# Phase carried by an electron and phase carried by its spin

An electron travels through a normal metal towards a ferromagnet, is reflected, and returns. Its spin points at right angles to the magnetization, so its state is an equal superposition of spin up and spin down along that axis. We start and stop the clock at a reference plane, a distance $d$ in front of the interface, and ask what the journey through the metal does to the spin.

Let the metal be a free-electron strip 1.5 nm wide with hard side walls and a Fermi energy of 7.0 eV, roughly that of copper. Our electron occupies the sixth transverse mode, the slowest of the six that propagate, and returns in the same mode. On the way in, component $s$ gains the phase $k_s d$, where $k_s$ is its wave number along the strip. The interface multiplies it by a reflection amplitude $r_s$, and the way out adds another $k_s d$. The figure shows only the phase from travel.

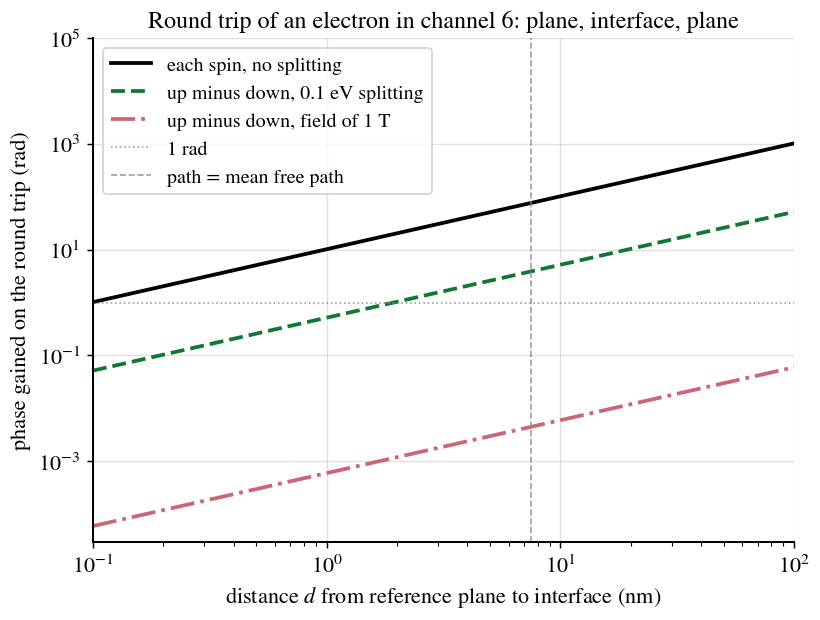

Begin with the black line, for a metal that treats both spins alike. At its left end the plane stands only 0.1 nm from the interface, less than an atomic spacing, and each component has already gained about a radian. The phase of a reflection amplitude therefore means little until the plane is specified.

The spin direction is less sensitive. The azimuth of the spin about the magnetization is set by the phase of one component relative to the other, and on return this is contained in the product

$$
r_\uparrow r_\downarrow^*\,e^{2i(k_\uparrow-k_\downarrow)d}.
$$

If $k_\uparrow=k_\downarrow$, the exponential is 1 at every $d$. The many radians on the black line belong to the electron as a whole, and its spin arrives at the interface pointing as it did at the plane. Products of this kind, summed over channels, determine the mixing conductance, which measures how much transverse spin current the interface takes up. That is why this conductance can be quoted without saying where the plane was.

## When the metal tells the spins apart

Now give the metal a spin splitting $\Delta$ along the magnetization axis. At fixed total energy the two components have slightly different wave numbers, and for small $\Delta$ the round trip leaves a relative phase

$$
\varphi \approx \frac{2d\,\Delta}{\hbar v_6}=\frac{\Delta\,t}{\hbar},
$$

where $v_6$ is the velocity along the strip and $t=2d/v_6$ the travel time. This is precession: the spin turns at a steady rate for as long as the electron is under way. The green line shows it for an assumed splitting of 0.1 eV. Follow it to the dotted line to find the distance at which the spin returns one radian away from where the interface alone would have sent it. From there on, the position of the plane matters greatly for this channel.

The vertical gap between the black and green lines also tells us how the electron moves. Dividing the two phases gives $2E_x/\Delta$, where $E_x$ is the kinetic energy along the strip. At $d=1$ nm the ratio is about 20, so $E_x\approx 1$ eV. The other 6 eV are in the transverse motion: the electron makes its way to the interface on a steep zigzag between the side walls.

The dashed vertical line confirms this. It marks the distance at which the zigzag path equals a mean free path $\ell=40$ nm, a rough room-temperature value for copper. It stands at $d\approx7.5$ nm, so 40 nm of path yield only 15 nm of progress along the strip. The velocity along the strip is then $15/40$ of the Fermi velocity $v_F$, and $E_x\approx(15/40)^2\times7.0\ \text{eV}\approx1.0$ eV, as before.

## One free path, one angle

A faster channel would have a lower green line, because its electron spends less time in the metal for a given $d$. Its vertical line would stand farther to the right, because its path is straighter. The two shifts compensate. Every electron at the Fermi energy covers a free path in the same time, $\ell/v_F$, whatever its direction, and in that time its spin turns by

$$
\varphi_\ell\approx\frac{\Delta\,\ell}{\hbar v_F},\qquad \hbar v_F=1.03\ \text{eV nm}.
$$

Insert 0.1 eV and 40 nm, and you have the height at which the green line meets the vertical one: more than half a turn. As long as the splitting is small compared with $E_x$, the lines for all the other channels would meet at this same height.

In a light metal such as copper, where spin-orbit coupling hardly disturbs the spin over such distances, this angle shows whether precession or scattering first limits how far out the plane may be placed. For the salmon line, the splitting is the Zeeman energy in a field of 1 T along the magnetization. At the vertical line it has reached less than five thousandths of a radian, so a turn of one radian would take more than 200 free paths. Long before the field has turned the spin appreciably, the electron will have been scattered. The limit is therefore set by backscattering, which turns some electrons away before they reach the interface and sends some of the reflected ones back to it.